INTERFACIAL SHEAR UNDER A CIRCULAR SILICON WAFER ON A GLASS CARRIER
Margin comments on the derivation

The line under comment. Two flat elastic discs of radius R and equal Poisson ratio ν are joined by a compliant adhesive and change temperature by ΔT. The shear stress in the adhesive at radius r is

τ(r) = (1+ν) Δα ΔT I₁(kr) / { K [ k I₀(kR) − (1−ν) I₁(kR)/R ] },
k² = (1−ν²) [ 1/(E₁h₁) + 1/(E₂h₂) ] / K.

Disc 1 is the silicon wafer, on top; disc 2 is the glass carrier, below. Eᵢ, hᵢ and αᵢ are Young's modulus, thickness and linear expansion coefficient, and Δα = α₂ − α₁. K is the shear compliance of the adhesive, in metres per pascal. I₀ and I₁ are modified Bessel functions of the first kind. A prime denotes d/dr.

Comment 1. "Two flat discs": the premises in full

(a) Each disc is linearly elastic, isotropic in its plane, and free of stress before the temperature change. ΔT is uniform, and the material parameters are constant over the interval.

(b) The radial displacement uᵢ(r) is uniform through the thickness of disc i. Transverse shear strain in the discs is left out, and so is the effect of transverse stress on their in-plane strain.

(c) A frictionless constraint, able to push and pull, keeps the stack flat. It exerts no radial force.

(d) The adhesive, of thickness t and shear modulus G, carries no in-plane normal stress. It transmits shear, and whatever normal traction flatness demands.

(e) The rims r = R of both discs are free of radial force. The loading and the bodies have rotational symmetry, and there is no circumferential displacement.

Displacements are measured from the state before the temperature change, and strains are small.

Comment 2. "The compliance K": its value and the sign of τ

Let z point upwards, from glass to wafer. Because the stack stays flat, the vertical displacement does not vary with r, and the shear strain of the adhesive is (u₁ − u₂)/t. Its shear stress is therefore τ_rz = G(u₁ − u₂)/t. The lower face of the wafer has outward normal −z, so the radial traction on the wafer is −τ_rz. Call this traction τ:

τ = (u₂ − u₁)/K, K = t/G. (1)

A positive τ pulls the wafer outwards and the glass inwards. With Δα ΔT > 0 the glass tends to grow more than the wafer, which is the case of positive τ, as the solution will confirm.

Comment 3. "By Hooke's law": where 1+ν enters

A circle of radius r becomes one of radius r + u. Its relative lengthening is u/r, which is the hoop strain; the radial strain is u′. In plane stress, with the thermal strain added,

u′ = (σ_r − νσ_θ)/E + αΔT,
u/r = (σ_θ − νσ_r)/E + αΔT.

Add ν times the second equation to the first. The hoop stress cancels, and the thermal terms add up to (1+ν)αΔT. Multiplication by the thickness gives the force per unit length N_r = hσ_r, and the same steps with the two equations exchanged give N_θ:

N_r = C [ u′ + νu/r − (1+ν)αΔT ],
N_θ = C [ u/r + νu′ − (1+ν)αΔT ],
C = Eh/(1−ν²). (2)

The factor 1+ν thus comes from the two equal thermal strains in the plane: the radial one enters with weight 1 and the hoop one with weight ν.

Comment 4. "Equilibrium gives": the term that a straight strip lacks

Take a piece of the wafer between r and r + dr, subtending a small angle dφ. The radial forces on its curved sides differ by (rN_r)′ dr dφ. The hoop forces on its two straight sides are inclined to each other by dφ, and their resultant is N_θ dr dφ towards the centre. The adhesive adds τ r dr dφ. Hence

wafer: (rN_r1)′ − N_θ1 + rτ = 0,
glass: (rN_r2)′ − N_θ2 − rτ = 0. (3)

Divide by r and insert (2). The thermal part is uniform and equal in N_r and N_θ, so it drops out. What remains of the first two terms is

N_r′ + (N_r − N_θ)/r
= C [ u″ + νu′/r − νu/r² + (1−ν)u′/r − (1−ν)u/r² ]
= C [ u″ + u′/r − u/r² ].

The terms with ν have cancelled inside the bracket. Write Lu = u″ + u′/r − u/r². Then

C₁ Lu₁ = −τ, C₂ Lu₂ = +τ. (4)

The temperature has left the field equations. It acts through the rim conditions.

Comment 5. "Subtracting": one equation for the slip

Let w = u₂ − u₁, so that τ = w/K. Divide the equations (4) by C₁ and C₂ and subtract the first from the second:

Lw = (1/C₁ + 1/C₂) τ = k²w, k² = (1/C₁ + 1/C₂)/K. (5)

With C = Eh/(1−ν²) this is the k² stated at the head of the comments. The two in-plane compliances add because the same traction stretches one disc and compresses the other.

Comment 6. "The solution is I₁": why the second solution is dropped

Put x = kr. Equation (5) becomes

x² d²w/dx² + x dw/dx − (x² + 1)w = 0,

the modified Bessel equation of order one. Its general solution is a combination of I₁(x) and the Bessel function K₁(x), which has nothing to do with the compliance K. Near x = 0, K₁ grows as 1/x. By rotational symmetry the centre of each disc cannot move sideways, so w(0) = 0 and K₁ is excluded:

w(r) = A I₁(kr). (6)

Comment 7. "The rims are free": two conditions, one constant

Setting N_r = 0 at r = R in (2) gives one condition for each disc:

uᵢ′(R) + νuᵢ(R)/R = (1+ν)αᵢΔT, i = 1, 2. (7)

Their difference is a condition on the slip:

w′(R) + νw(R)/R = (1+ν)ΔαΔT. (8)

This step uses the equality of the Poisson ratios. With two values ν₁ and ν₂ the left side would contain

(ν₂u₂ − ν₁u₁)/R = ν₂w/R + (ν₂ − ν₁)u₁/R,

and the displacement u₁ itself would remain beside the slip.

The difference uses up one combination of the two conditions (7). A second, independent combination must also be satisfied, or the solution would leave both rims loaded. Take the sum weighted with C₁ and C₂. From (4), the function s = C₁u₁ + C₂u₂ obeys Ls = 0. Its solutions are r and 1/r, and the second is excluded at the centre, so s = Br. The weighted sum of (7) then reads

(1+ν)B = (1+ν)(C₁α₁ + C₂α₂)ΔT,

which fixes B = (C₁α₁ + C₂α₂)ΔT. Both displacements now follow:

u₁ = (Br − C₂w)/(C₁ + C₂),
u₂ = (Br + C₁w)/(C₁ + C₂). (9)

The difference and the weighted sum are independent because C₁ + C₂ ≠ 0. Satisfying both is therefore the same as satisfying both conditions (7).

Comment 8. "Hence the constant": the derivative of I₁

The functions have the power series

I₀(x) = Σ (x/2)²ⁿ/(n!)²,
I₁(x) = Σ (x/2)²ⁿ⁺¹/[n!(n+1)!], n = 0, 1, 2, …

Multiply the second series by x and differentiate term by term. The factor 2n+2 produced by the derivative cancels the n+1 in (n+1)!, and the result is d(xI₁)/dx = xI₀. Therefore

dI₁/dx = I₀ − I₁/x. (10)

In (8) the slope is w′(R) = A[kI₀(kR) − I₁(kR)/R]. The hoop term adds AνI₁(kR)/R. Together,

A [ kI₀(kR) − (1−ν)I₁(kR)/R ] = (1+ν)ΔαΔT. (11)

The 1 in 1−ν comes from differentiating I₁, and the −ν from the hoop strain at the free rim. Solving for A and using τ = AI₁(kr)/K gives

τ(r) = (1+ν) Δα ΔT I₁(kr) / { K [ kI₀(kR) − (1−ν)I₁(kR)/R ] }, (12)

which is the result.

Comment 9. "Divide by the bracket": can it vanish?

Multiply the bracket by R and put κ = kR. The series of comment 8 give

κI₀(κ) − (1−ν)I₁(κ) = Σ κ (κ²/4)ⁿ/(n!)² · [ 1 − (1−ν)/(2(n+1)) ].

The smallest square bracket in the sum is the one at n = 0, for −1 < ν < 1, and it equals (1+ν)/2. Every term is positive, so the division is allowed and A is unique. It also follows that τ has the sign of ΔαΔT, as comment 2 anticipated. All coefficients of I₁ are positive, so |τ| increases from zero at the centre to its maximum at the rim.

Comment 10. "Check the limits": soft and stiff joints

The dimensionless number κ = kR decides the shape of the profile.

Let κ → 0 at fixed R and K. This is reached by making the discs stiff. Then I₀ → 1 and I₁(kr) → kr/2, and the bracket in (12) tends to k(1+ν)/2. The result becomes

τ → ΔαΔT r/K.

The discs expand as if they were separate, with the slip ΔαΔT r, and the adhesive follows. The factor 1+ν has cancelled, as it must for free expansion. An error in 1−ν in the denominator would spoil this cancellation.

Let R → ∞ at fixed k. Then I₀(kR)/I₁(kR) → 1 and the term with 1/R disappears. The rim value tends to

τ(R) → τ∞ = (1+ν)ΔαΔT/(Kk). (13)

It no longer depends on the radius. The factor 1+ν survives here, because the rim is free radially while the hoop strains of the two discs are tied together by the joint.

Comment 11. "The wafer is stressed": the force behind the shear

Insert u₁ from (9) into N_r1 from (2). The terms with B and α₁ combine to (1+ν)C₂ΔαΔT/(C₁ + C₂), and

N_r1 = C₁C₂/(C₁ + C₂) · [ (1+ν)ΔαΔT − w′ − νw/r ]. (14)

At r = R the square bracket vanishes by (8), so the wafer rim is indeed free. At the centre w′ and w/r both tend to Ak/2, and the radial stress of the wafer is

σ₁(0) = (1+ν)C₁C₂/[h₁(C₁ + C₂)] · [ ΔαΔT − Ak/2 ]. (15)

The hoop stress has the same value there, since u₁′ = u₁/r at the centre.

Comment 12. "Kept flat": the load on the constraint

The shear acts on the faces of the discs, away from their midplanes, and would bend them. The load that prevents this follows from the local radial balance

∂σ_r/∂r + (σ_r − σ_θ)/r + ∂τ_rz/∂z = 0.

Multiply by z, measured from the midplane of one disc, and integrate over its thickness. By premise (b) σ_r and σ_θ do not depend on z, so their terms vanish. Integration by parts of the last term gives the transverse force per unit length Qᵢ = ∫τ_rz dz as the difference of zτ_rz between the upper and the lower face. On both bonded faces τ_rz = −τ, and on the outer faces it is zero. Hence

Q₁ = −h₁τ/2, Q₂ = −h₂τ/2.

The adhesive contributes −tτ. The total is Q = −Hτ with H = (h₁ + h₂)/2 + t.

Vertical balance of a ring requires an upward load q per unit area with (rQ)′/r + q = 0. Using d(xI₁)/dx = xI₀,

q = H(rτ)′/r = HAkI₀(kr)/K. (16)

At the rim the constraint must supply the line load Q(R) = −Hτ(R), which is downward for τ > 0. The area load integrates to 2πRHτ(R) upwards and cancels the line load, so the constraint exerts no net force. The directions fit the geometry: when the lower disc grows more, the free stack would lift its rim, and the constraint presses the rim down.

Comment 13. "Isotropic in its plane": which silicon wafer qualifies

Silicon is cubic. With its elastic compliances s₁₁, s₁₂ and s₄₄, and S = s₁₁ − s₁₂ − s₄₄/2, the strain along a unit vector a under a unit tensile stress along a is

s₁₂ + s₄₄/2 + S Σaᵢ⁴,

where the sum runs over the components along the cube axes. The strain along a perpendicular unit vector b is s₁₂ + S Σaᵢ²bᵢ².

Let a and b lie in a (111) plane. Then a₁ + a₂ + a₃ = 0. Squaring this and using Σaᵢ² = 1 gives a₁a₂ + a₂a₃ + a₃a₁ = −1/2. Squaring once more, the cross terms carry the factor a₁ + a₂ + a₃ and vanish, so a₁²a₂² + a₂²a₃² + a₃²a₁² = 1/4. Hence Σaᵢ⁴ = 1 − 2·(1/4) = 1/2 for every direction in the plane.

The vectors a, b and the plane normal are orthonormal, so aᵢ² + bᵢ² + 1/3 = 1 for each i. This gives Σaᵢ²bᵢ² = 2/3 − 1/2 = 1/6. The in-plane shear strain is S Σaᵢ³bᵢ. It is proportional to the derivative of the constant Σaᵢ⁴ under rotation of a towards b, and is zero. Any in-plane stress is a sum of two perpendicular tensions or compressions, so a (111) wafer has the isotropic in-plane law required by premise (a), with

1/E₁ = (s₁₁ + s₁₂)/2 + s₄₄/4,
−ν/E₁ = (s₁₁ + 5s₁₂)/6 − s₄₄/12. (17)

Inverting the cubic stiffness matrix gives the compliances

s₁₁ = (C₁₁ + C₁₂)/d, s₁₂ = −C₁₂/d, s₄₄ = 1/C₄₄,
d = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂).

Here C₁₁, C₁₂ and C₄₄ with double indexes are elastic constants of the crystal, not the disc stiffnesses C₁ and C₂.

Comment 14. "For example": a full wafer on its carrier

A circular (111) silicon wafer of radius 100 mm and thickness 0.7 mm is bonded to a glass carrier of the same radius and thickness 0.5 mm. The temporary adhesive is 50 µm thick. The stack is free of stress at 293 K and is heated to 333 K, so ΔT = 40 K.

Compiled values for silicon are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018, temperature not stated), and α₁ = 2.6 × 10⁻⁶ per K at 293 K (Kaye and Laby Online). The model uses them unchanged over the whole interval. The carrier and adhesive are model materials: the glass has an assumed Young's modulus E₂ = 70 GPa and an assumed expansion coefficient α₂ = 3.4 × 10⁻⁶ per K, its Poisson ratio is assumed equal to that of the wafer, and the adhesive has an assumed shear modulus G = 2 MPa.

Step 1. Equation (17) gives E₁ = 169 GPa and ν = 0.262.

Step 2. The adhesive compliance is K = t/G = 2.50 × 10⁻¹¹ m/Pa. Equation (5) gives k = 37.1 per metre, or 1/k = 26.9 mm, and κ = kR = 3.71.

Step 3. The thermal mismatch is ΔαΔT = 32 × 10⁻⁶. Equation (12) gives the profile:

r = 0: τ = 0
r = R/2: τ = 8.23 kPa
r = R: τ = 44.6 kPa

Step 4. The slip at the rim is Kτ(R) = 1.11 µm. The large-radius value (13) is τ∞ = 43.5 kPa, and the rim stress of this wafer lies above it.

Step 5. Equation (15) gives a stress of 1.53 MPa at the wafer centre. It is positive, hence tensile: the glass stretches the wafer. The constraint presses on the rim with Hτ(R) = 29.0 N/m.

For this model stack, the adhesive shear therefore peaks at the rim with τ(R) = 44.6 kPa, directed outwards on the wafer and inwards on the glass.

The shear rises more steeply towards the rim, and to a higher peak, when the adhesive is stiffer. The curves show τ(r) from equation (12) for the example's G = 2 MPa and for assumed shear moduli of 0.5 and 8 MPa, with R = 100 mm, t = 50 µm, ΔT = 40 K and both discs unchanged.

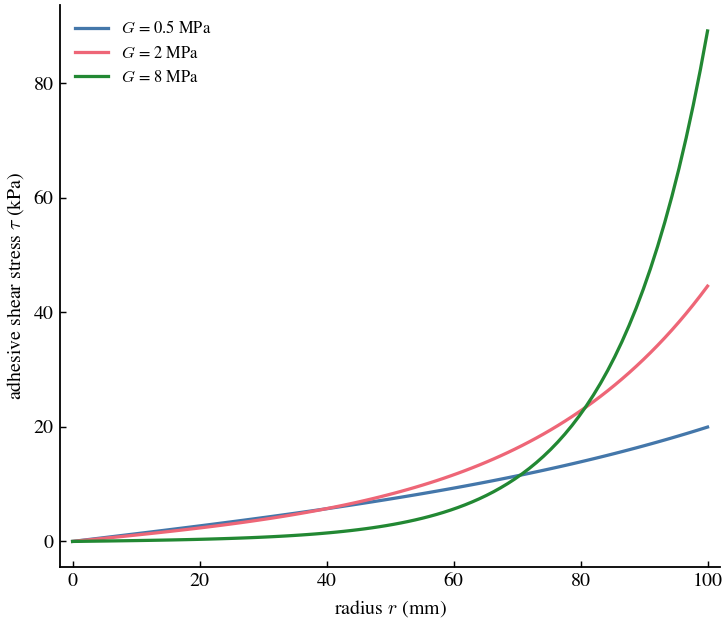

